Appendix A. Response of a paper-tape arsine alarm to changed conditions

A.1 The question

A paper-tape detector samples air containing 5 ppb of arsine, by mole, from the gas box of an ion implanter. The air passes through a spot of reagent-loaded tape, where arsine forms a light-absorbing product. The alarm trips when the reflectance of the inlet face has fallen to a set value. In which direction, and by what factor, does the alarm time move under each of these changes, made one at a time?

1. The ventilation of the box is doubled.
2. The sample flow is doubled.
3. The stain area is halved.
4. The tape is made twice as thick.
5. The reflectance drop required for an alarm is doubled.
6. The product stays where it forms instead of spreading through the tape.

A.2 Premises and dose law

The gas is ideal, at uniform temperature T and pressure p. A mole fraction x then corresponds to a molar concentration c = xp/(R_g T), with R_g the gas constant. The sample reaches a fresh spot from time t = 0 onward, without loss in the line. A volume flow Q crosses the stain area A of a tape of thickness L in steady plug flow, and the depth z is measured from the inlet face.

The reagent is in excess, so arsine at local concentration c_g(z) is captured at a rate k c_g per unit tape volume, with k constant. Each captured molecule gives one unit of product. The balance (Q/A) dc_g/dz = −k c_g gives the profile and the capture efficiency η:

c_g = c exp(−Dz/L),   η = 1 − exp(−D),   D = kLA/Q.   (A1)

Light is described by the Kubelka–Munk model, with diffuse monochromatic fluxes I (inward) and J (outward) and no surface reflection:

dI/dz = −(K + S)I + SJ,   dJ/dz = (K + S)J − SI.

The scattering coefficient S is constant. The absorption coefficient is K = K₀ + κn, where K₀ belongs to the fresh tape, n is the molar concentration of product and κ is its molar absorption coefficient for diffuse flux, on a natural-logarithm basis. The ratio r = J/I obeys

dr/dz = 2Kr − S(1 − r)².   (A2)

The tape is optically thick, meaning that it is treated as semi-infinite for light. If K is independent of depth, so is r, and the reflectance R = r(0) satisfies

F(R) ≡ (1 − R)²/(2R) = K/S.   (A3)

Except in change 6, the product is taken to spread evenly through the thickness under the spot, so n = ηcQt/(AL). Equation (A3) then gives the dose law

F − F₀ = bηcQt/A,   b = κ/(SL),   (A4)

where F₀ = K₀/S corresponds to the fresh reflectance R₀. For an alarm at reflectance R_a, put ΔF = F(R_a) − F₀. The alarm time is

t_a = AΔF/(bηcQ) = t₀D/η,   t₀ = SΔF/(κkc).   (A5)

Flow, area and thickness enter the second form through D. The factor η/D is the mean of exp(−Dz/L) over the thickness and falls as D rises, so at fixed t₀ a larger D delays the alarm.

A.3 Reference case

Take T = 300 K and p = 100 kPa. The detector is a model with these assumed parameters:

Sample flow: Q = 5 cm³/s
Stain area: A = 5 mm²
Thickness: L = 0.3 mm
Capture constant: k = 5000 s⁻¹
Scattering coefficient: S = 100 mm⁻¹
Molar absorption coefficient: κ = 4000 m²/mol
Reflectances: R₀ = 0.8 and R_a = 0.78
Reagent capacity: 100 mol of arsine per m³ of tape

These give c = 2.00 × 10⁻⁷ mol/m³, D = 1.50, η = 0.777, b = 133 m²/mol and ΔF = 0.00603. The model's alarm time is t_a = 290 s, with t₀ = 150 s. Reagent is consumed fastest at the inlet face, where the amount kct_a used by the time of the alarm is 0.29% of the capacity.

A.4 Predictions by reasoning

Change 1. Let a fixed leak feed a well-mixed box swept by clean air. In the steady state c is inversely proportional to the ventilation flow, so it halves. Neither D nor ΔF depends on c, and the alarm comes later by a factor of 2.

Change 2. Twice as much arsine arrives per second, but it spends half as long in the tape and a smaller fraction is captured. The alarm should come sooner, with less than the full gain of a factor of 2. Replacing D by D/2 in (A5) gives the ratio of the new time t′ to the old:

t′/t_a = [1 + exp(−D/2)]/2.

This lies between 1/2 and 1. It tends to 1/2 for large D, where capture is complete, and to 1 for small D, where the lower efficiency cancels the higher flow.

Change 3. The flow and the area enter through Q/A. Halving A therefore shortens the time by the same factor as doubling Q.

Change 4. A thicker tape with the same k captures more arsine, but less than twice as much, and spreads the product over twice the volume. The alarm should come later. Replacing D by 2D gives

t′/t_a = 2/[1 + exp(−D)],

which lies between 1 and 2.

Change 5. Since F = 1/(2R) − 1 + R/2 is convex, each further step down in reflectance needs more product than the last. Doubling the drop δ = R₀ − R_a should more than double the time. From

ΔF(δ) = (δ/2){1/[R₀(R₀ − δ)] − 1}

the ratio is ΔF(2δ)/ΔF(δ). The factor in braces grows with δ, so the ratio exceeds 2 for 0 < 2δ < R₀.

Change 6. Product that stays in place is concentrated at the inlet face, where it reaches D/η times its mean value. This is the illuminated face, so the alarm should come sooner, by a factor that approaches η/D as the depth probed by the light shrinks. Section A.6 bounds the factor.

A.5 Calculated responses

Evaluating (A5) with each altered parameter gives:

Reference: 290 s
1. Ventilation doubled: 580 s, ratio 2
2. Sample flow doubled: 214 s, ratio 0.736
3. Stain area halved: 214 s, ratio 0.736
4. Thickness doubled: 475 s, ratio 1.64
5. Reflectance drop doubled: 621 s, ratio 2.14

The product xt_a is independent of concentration and equals 1450 ppb·s for the reference detector. Suppose that the tape advances to a fresh spot after an assumed interval of 900 s and that each spot is judged separately. A steady mole fraction below 1.61 ppb then fails to trip the alarm. With the leak unchanged, this happens once the ventilation is raised by more than a factor of 3.10: doubling it delays the alarm, and quadrupling it suppresses the alarm.

A.6 Product that stays where it forms

In change 6, (A1) gives n = kct exp(−Dz/L), and this profile is continued into the semi-infinite optical medium. The whole function K(z), and hence R, depends on c and t through their product. The alarm time thus remains inversely proportional to c, although the even stain behind (A4) is lost.

To find its size, define φ(z) = F(r(z)). Equation (A2) becomes

dφ/dz = 2γ(φ − K/S),   γ = S(1 − r²)/(2r) = S√[φ(φ + 2)].

The bounded solution makes φ(z) a weighted mean of K/S over the depths z′ beyond z. The weight is 2γ exp(−∫2γ dz″), with the integral running from z to z′. Because K falls with depth, φ lies between F₀ and K(z)/S, and so φ also falls with depth. At the alarm, γ therefore lies everywhere between its values γ₀ at r = R₀ and γ_a at r = R_a.

For constant γ the weighted mean at the inlet face is

F − F₀ = (κkct/S)/[1 + D/(2γL)].

Raising γ at any depth shifts weight toward the darker front and raises the mean. The two extreme values of γ therefore bracket the alarm time t_s of the stationary stain:

t₀[1 + D/(2γ_a L)] ≤ t_s ≤ t₀[1 + D/(2γ₀L)].   (A6)

In the model 2γ₀L = 13.5 and 2γ_a L = 15.1, so t_s lies between 165 s and 167 s. The ratio t_s/t_a is between 0.569 and 0.575. It is below 1, as predicted, and above the limit η/D = 0.518.

The response to flow changes as well. The rate kc at which product forms at the inlet face does not depend on Q, so a higher flow acts by darkening the layers behind that face. Applying (A6) with D and with D/2 shows that doubling Q shortens t_s by between 4.0% and 5.5%, against 26% for the evenly spread stain.

The alarm time is plotted against the sample flow Q for the evenly spread stain, from (A5), and for the stationary stain, as the two bounds (A6), with all other parameters at their reference values. At low flow, where capture is nearly complete, t_a varies almost as 1/Q, while t_s is much shorter and changes far less. Above the reference flow of 5 cm³/s the curves converge on the common limit t₀ = 150 s, so further increases in flow gain less and less.

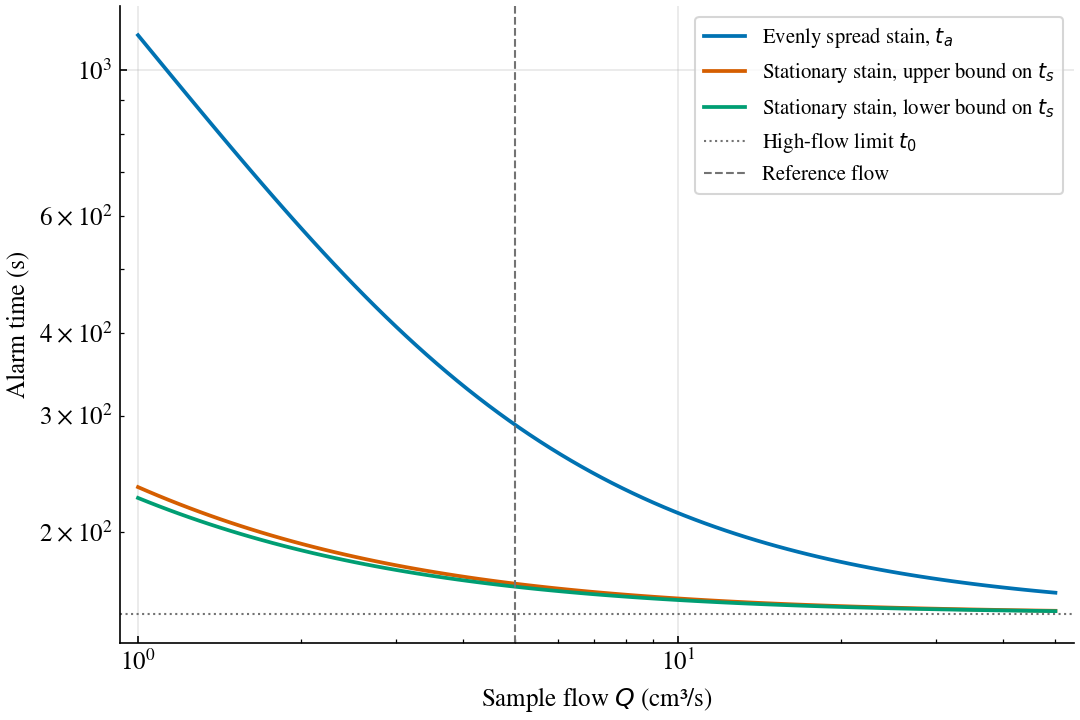

